# Ham factors: the isolated-doublet assumption

**In short.** The factors $p$ and $q$ describe operators projected onto the ground vibronic doublet. This page drops the projection for spin–orbit coupling and derives the first correction to $p$.

## Model and result

We model SnV$^-$ in diamond as an orbital doublet $u_\pm$ with spin 1/2, coupled linearly to one $e$ mode:

$$H_0=\hbar\omega\left[N+g(Q_x\sigma_x+Q_y\sigma_y)\right],\qquad E_{JT}=\tfrac12 g^2\hbar\omega .$$

Here $N$ counts quanta, $Q=(a+a^\dagger)/\sqrt2$, the zero-point energy is omitted, and $\sigma_z u_\pm=\pm u_\pm$. With $L$ the vibrational angular momentum in units of $\hbar$, $J=L+\sigma_z/2$ is conserved. The ground doublet has $J=\pm\frac12$, with

$$\Psi_+=f(\rho)\,u_++e^{i\phi}h(\rho)\,u_- ,$$

and $\Psi_-$ is its mirror image ($\phi\to-\phi$, $u_+\leftrightarrow u_-$). For real $f$ and $h$:

- $A_2$ operator: $p=\langle\Psi_+|\sigma_z|\Psi_+\rangle=\int f^2-\int h^2$.
- $E$ operator: $q=\langle\Psi_-|\sigma_x|\Psi_+\rangle=\int f^2$, since the $h^2$ term carries $e^{2i\phi}$ and integrates to zero.

Normalisation gives $q=(1+p)/2$. To order $g^2$, $\int h^2=g^2$, so $p=1-4E_{JT}/\hbar\omega$ and $q=1-2E_{JT}/\hbar\omega$.

## Where the assumption enters

Add axial spin–orbit coupling and fix the spin projection so that it reads $\frac12\Lambda\sigma_z$. Calling the splitting $p\Lambda$ keeps $\sigma_z$ inside the doublet and discards its matrix elements to excited vibronic states.

## First correction

Let $E(\Lambda)$ be the lowest energy with $J=+\frac12$. The mirror operation reverses $\sigma_z$, so the partner has energy $E(-\Lambda)$. The splitting is

$$S=E(\Lambda)-E(-\Lambda),$$

and even orders cancel. The first correction is therefore of third order:

$$\frac{S}{\Lambda}=p+\Delta p,\qquad \Delta p=\frac{\Lambda^2}{4}\sum_{m,n\neq0}\frac{Z_{0m}(Z_{mn}-p\,\delta_{mn})Z_{n0}}{(E_m-E_0)(E_n-E_0)} .$$

$Z$ is $\sigma_z$ between eigenstates of $H_0$ with $J=+\frac12$.

For weak coupling, the one-quantum state gives the leading term. It has $Z_{01}=2g$ up to sign, $Z_{11}-p=-2$ and energy $\hbar\omega$, hence

$$\Delta p\to-4\,\frac{E_{JT}}{\hbar\omega}\left(\frac{\Lambda}{\hbar\omega}\right)^2 .$$

For general $g$, use the basis with one state per $N=0,1,2,\dots$ in this block. There $\sigma_z=(-1)^N$, the diagonal is $N\hbar\omega$, and states $N$ and $N+1$ couple by $g\hbar\omega\sqrt{\lfloor N/2\rfloor+1}$.

## Size in the SnV$^-$ model

Assumed parameters: $\hbar\omega=$ 80 meV, $E_{JT}=$ 20 meV, $\Lambda=$ 8 meV. We keep 24 basis states.

| Quantity | Value |
|---|---|
| $p$ | 0.486 |
| $q$ | 0.743 |
| Projected splitting $p\Lambda$ | 3.89 meV |
| $\Delta p$, third-order sum | −6.09 × 10⁻⁴ |
| $S/\Lambda-p$, direct diagonalisation | −6.09 × 10⁻⁴ |
| $\Delta p$, weak-coupling formula | −0.0100 |
| Splitting change $\Lambda\Delta p/h$ | −1.18 GHz |

The correction lowers the splitting by less than one percent, so in this model the projection is justified at that accuracy. The weak-coupling formula overstates the correction more than fivefold; use the sum at this coupling strength.

The third-order sum is compared with the weak-coupling formula by plotting $-\Delta p$ from each against $E_{JT}$, with $\hbar\omega=$ 80 meV and $\Lambda=$ 8 meV held fixed. The two merge at small $E_{JT}$, but the sum passes through a maximum and then falls, while the formula keeps growing. The assumed $E_{JT}=$ 20 meV lies beyond that maximum.

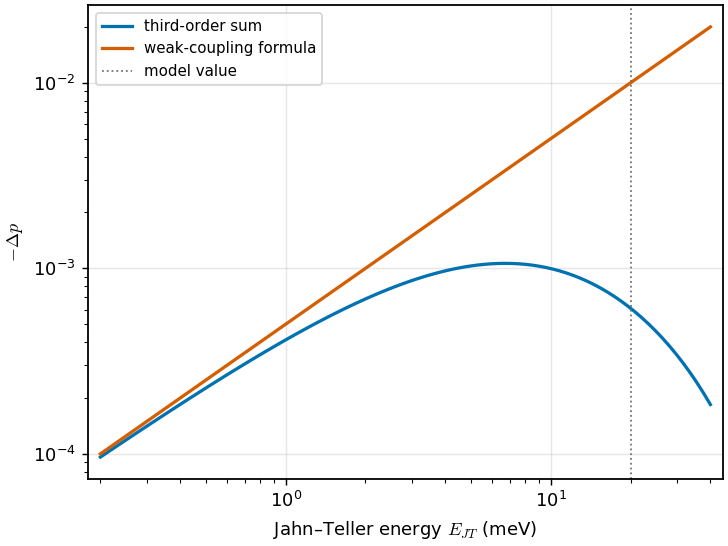

